# Dipole error of a one-sided slab: K on Cu(100), and what changes it

A slab calculation under periodic boundary conditions repeats the cell along the surface normal. If K covers one face of a Cu(100) slab and the other face stays bare, the cell has a net dipole, and periodicity forces a field into the vacuum. This tutorial derives that field and its energy, then asks how both respond when one condition is changed.

## Model and conventions

- The $z$ axis points from the Cu slab outward through the K-covered face. A dipole is positive when its positive charge lies further along $z$.
- All charges are averaged over the surface plane, and the cell is neutral.
- The slab is a linear dielectric of thickness $d$ and relative permittivity $\varepsilon$. The metallic limit is $\varepsilon\to\infty$.
- The vacuum width $L_v$ runs from one slab face to the next slab face. It includes the K layer, so the cell length is $L=L_v+d$.
- The K layer is a rigid dipole layer of thickness $w$ with dipole per area $m_0$. This is the dipole of the whole slab when the vacuum field is zero.
- The energy error $\Delta u$ is the energy per area of the periodic cell minus that of the same slab with zero vacuum field.

## Field and energy

The normal displacement is uniform through the cell and equals $\varepsilon_0E_v$, where $E_v$ is the field in the open vacuum. The field is therefore $E_v/\varepsilon$ in the slab and $E_v-m_0/(\varepsilon_0w)$ in the K layer. A periodic potential requires the field to integrate to zero over the cell:

$$E_v\left(L_v+\frac{d}{\varepsilon}\right)-\frac{m_0}{\varepsilon_0}=0
\quad\Rightarrow\quad
E_v=\frac{m_0}{\varepsilon_0\,(L_v+d/\varepsilon)} .$$

The energy per area has two parts: the field energy $\tfrac12\varepsilon_0\int E^2dz$, and the energy stored in polarizing the slab, $P^2d/[2\varepsilon_0(\varepsilon-1)]$ with $P=\varepsilon_0(1-1/\varepsilon)E_v$. In the slab the two parts add up to $\varepsilon_0E_v^2d/(2\varepsilon)$. With the K layer and the open vacuum included,

$$u=\frac{m_0^2}{2\varepsilon_0w}-m_0E_v+\frac{\varepsilon_0}{2}\left(L_v+\frac{d}{\varepsilon}\right)E_v^2 .$$

The first term is the energy at zero vacuum field. Subtracting it and inserting $E_v$ gives

$$\Delta u=-\frac{m_0^2}{2\varepsilon_0\,(L_v+d/\varepsilon)}=-\frac12\,m_0E_v .$$

In the metallic limit $d/\varepsilon$ vanishes:

$$E_v=\frac{m_0}{\varepsilon_0L_v},\qquad \Delta u=-\frac{m_0^2}{2\varepsilon_0L_v}.$$

Two rules for reasoning follow. First, the dipole of the K layer contributes a potential step $V_0=m_0/\varepsilon_0$, which must be offset by the drop $E_v(L_v+d/\varepsilon)$ that the field $E_v$ contributes over the effective length $L_v+d/\varepsilon$, K layer included. Second, at fixed $m_0$ the energy error is proportional to the vacuum field.

## Starting point

The cell has a Cu slab of 1.0 nm, a vacuum of 1.5 nm and 2 K atoms per nm². Each K atom is assumed to carry a dipole $es$, with $e$ the elementary charge and an assumed effective length $s$ of 0.06 nm. Then $m_0=ens$, with $n$ the number of K atoms per area, and the model gives:

- a potential step $V_0$ of 2.17 V,
- a vacuum field of 1.45 V/nm,
- an energy error of −86.9 meV/nm², or −43.4 meV per K atom.

The error moves a line in the surface phase diagram. Let $b$ be the free energy per area of the K-covered slab relative to the clean slab, both at zero vacuum field, and let $\mu$ be the chemical potential of K. The clean slab has two equal faces and no net dipole, hence no error. The two phases are in balance when $b+\Delta u-n\mu=0$, so the uncorrected cell shifts the boundary by $\Delta u/n$. The shift is negative: the K-covered phase appears stable at too low a chemical potential.

## The question

One condition is changed at a time, and everything else stays at the starting point unless stated. What happens to $E_v$ and $\Delta u$?

1. The vacuum is widened to 3.0 nm.
2. The Cu slab is thickened to 2.0 nm, with the vacuum width kept.
3. The Cu slab is thickened to 1.5 nm, with the cell length kept.
4. The K coverage is halved, with the dipole per atom kept.
5. The metal is replaced by a model insulator with an assumed permittivity of 4, with $m_0$ and $d$ kept.
6. The bare face receives the same K layer.

## Change 1: wider vacuum

**Reasoning.** The metal interior carries no field, so the field $E_v$ must offset the whole step $V_0$ over the vacuum width $L_v$. The same drop over a longer path means a weaker field. The energy error shrinks in the same proportion.

**Calculation.** The width doubles, so both quantities halve. The field becomes 0.724 V/nm and the error −43.4 meV/nm².

The drop itself does not change, and this matters for work functions. Take the electron energy in vacuum relative to the Fermi level. At the bare face it equals the work function of Cu(100), 4.73 eV (compiled value, Patra 2017). With zero vacuum field, the level outside the K-covered face would lie lower by $eV_0$, at 2.56 eV in this model. In the uncorrected cell the level slopes between the faces. Halfway between them, and outside the K layer, it is lower than the bare-face value by $eV_0/2$, which gives 3.64 eV. This mid-vacuum reading is independent of $L_v$, so widening the vacuum reduces the energy error but leaves the work-function error at that point unchanged.

## Change 2: thicker metal, same vacuum

**Reasoning.** Extra metal adds a region without field. It takes up none of the potential drop, so neither the field nor the energy error should move.

**Calculation.** The thickness $d$ is absent from the metallic formulas. The field stays at 1.45 V/nm and the error at −86.9 meV/nm².

The total dipole of the cell does change. The vacuum field induces a dipole $\varepsilon_0dE_v$ in the metal, parallel to $m_0$, so the total is $m_0(1+d/L_v)$. It rises from 1.67 to 2.33 times $m_0$. A growing total dipole is therefore no sign of a growing energy error.

## Change 3: thicker metal, same cell length

**Reasoning.** The added metal now takes its space from the vacuum. The same drop $V_0$ is squeezed into a shorter gap, so the field and the magnitude of the error rise.

**Calculation.** The vacuum shrinks to 1.00 nm. Both quantities grow by the factor 1.50, to 2.17 V/nm and −130 meV/nm². A thickness convergence test at fixed cell length thus mixes this electrostatic trend into the surface energy. A test at fixed vacuum width keeps $\Delta u$ constant.

## Change 4: half the coverage

**Reasoning.** Half as many equal dipoles give half the step and half the field. The energy error is a product of dipole and field, and both are halved, so it falls to one quarter per area. Half as many atoms share it, which leaves one half per atom.

**Calculation.** The field is 0.724 V/nm. The error is −21.7 meV/nm², or −21.7 meV per K atom.

The errors of the two coverages do not cancel in a phase diagram. At the boundary between the half-covered and the fully loaded phase, the shift in $\mu$ is

$$\frac{\Delta u(n)-\Delta u(n/2)}{n/2}=\frac32\,\frac{\Delta u(n)}{n}.$$

This is −65.1 meV, larger in magnitude than the shift of −43.4 meV between the clean and the fully loaded phase.

## Change 5: an insulator in place of the metal

**Reasoning.** It is tempting to expect that a slab with weaker screening suffers a larger error. The potential loop says the opposite. An insulator lets some field into its interior, so it takes up part of the drop and leaves less for the vacuum. Both the field and the magnitude of the error must fall.

**Calculation.** The effective length grows from $L_v$ to $L_v+d/\varepsilon$, here 1.75 nm. The field becomes 1.24 V/nm and the error −74.4 meV/nm², which is 0.857 times the metallic value.

Thickness now matters even at fixed vacuum width. If this insulator is thickened to 2.0 nm, the error falls in magnitude to −65.1 meV/nm², whereas the metal in change 2 showed no response.

As the slab thickens, the energy error of the metal stays constant at fixed vacuum width but grows in magnitude at fixed cell length, while the error of the insulator at fixed vacuum width shrinks in magnitude. The figure plots $\Delta u$ against $d$ for a vacuum width of 1.5 nm or a cell length of 2.5 nm, with 2 K atoms per nm², $s$ = 0.06 nm and an insulator permittivity of 4. The two metal curves cross at the starting point, $d$ = 1.0 nm.

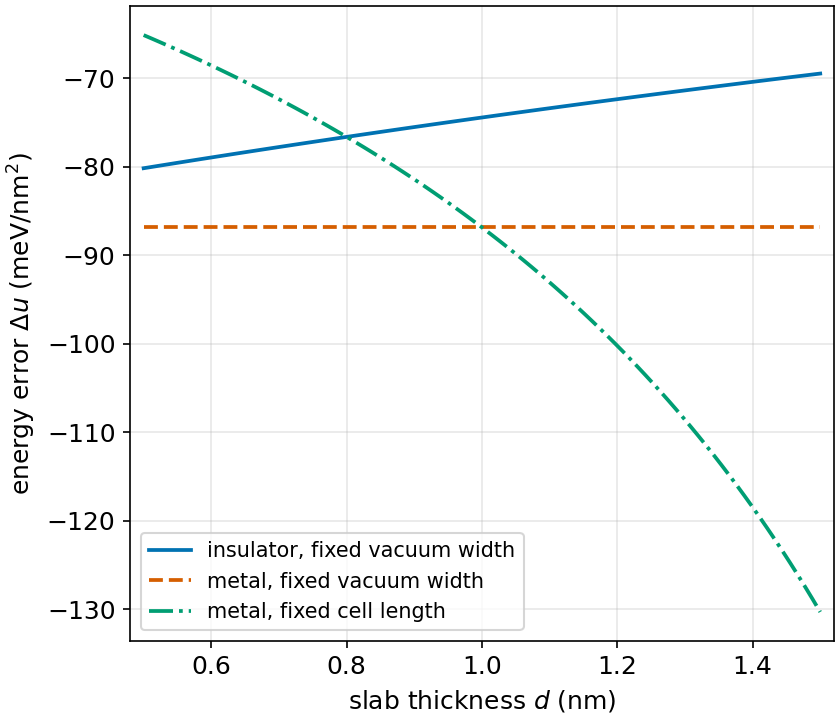

## Change 6: K on both faces

**Reasoning.** The second layer also points its positive charge outward, which is along $-z$ on that face. Its step cancels the first one, so the vacuum has no drop to carry.

**Calculation.** In the formulas $m_0$ is the sum over both layers, $ens-ens=0$. Hence $E_v=0$ and $\Delta u=0$ for any vacuum width and any slab thickness.

## Summary

| Condition | $E_v$ (V/nm) | $\Delta u$ (meV/nm²) |
|---|---|---|
| Starting point | 1.45 | −86.9 |
| 1. Wider vacuum | 0.724 | −43.4 |
| 2. Thicker metal, same vacuum | 1.45 | −86.9 |
| 3. Thicker metal, same cell | 2.17 | −130 |
| 4. Half coverage | 0.724 | −21.7 |
| 5. Model insulator | 1.24 | −74.4 |
| 6. K on both faces | 0 | 0 |

To predict the response to any other change within this model, ask two questions. Does it alter the potential step $m_0/\varepsilon_0$? Does it alter the effective length $L_v+d/\varepsilon$ over which the field $E_v$ must offset that step? The field is the step divided by the length, and the energy error is $-\tfrac12m_0$ times the field.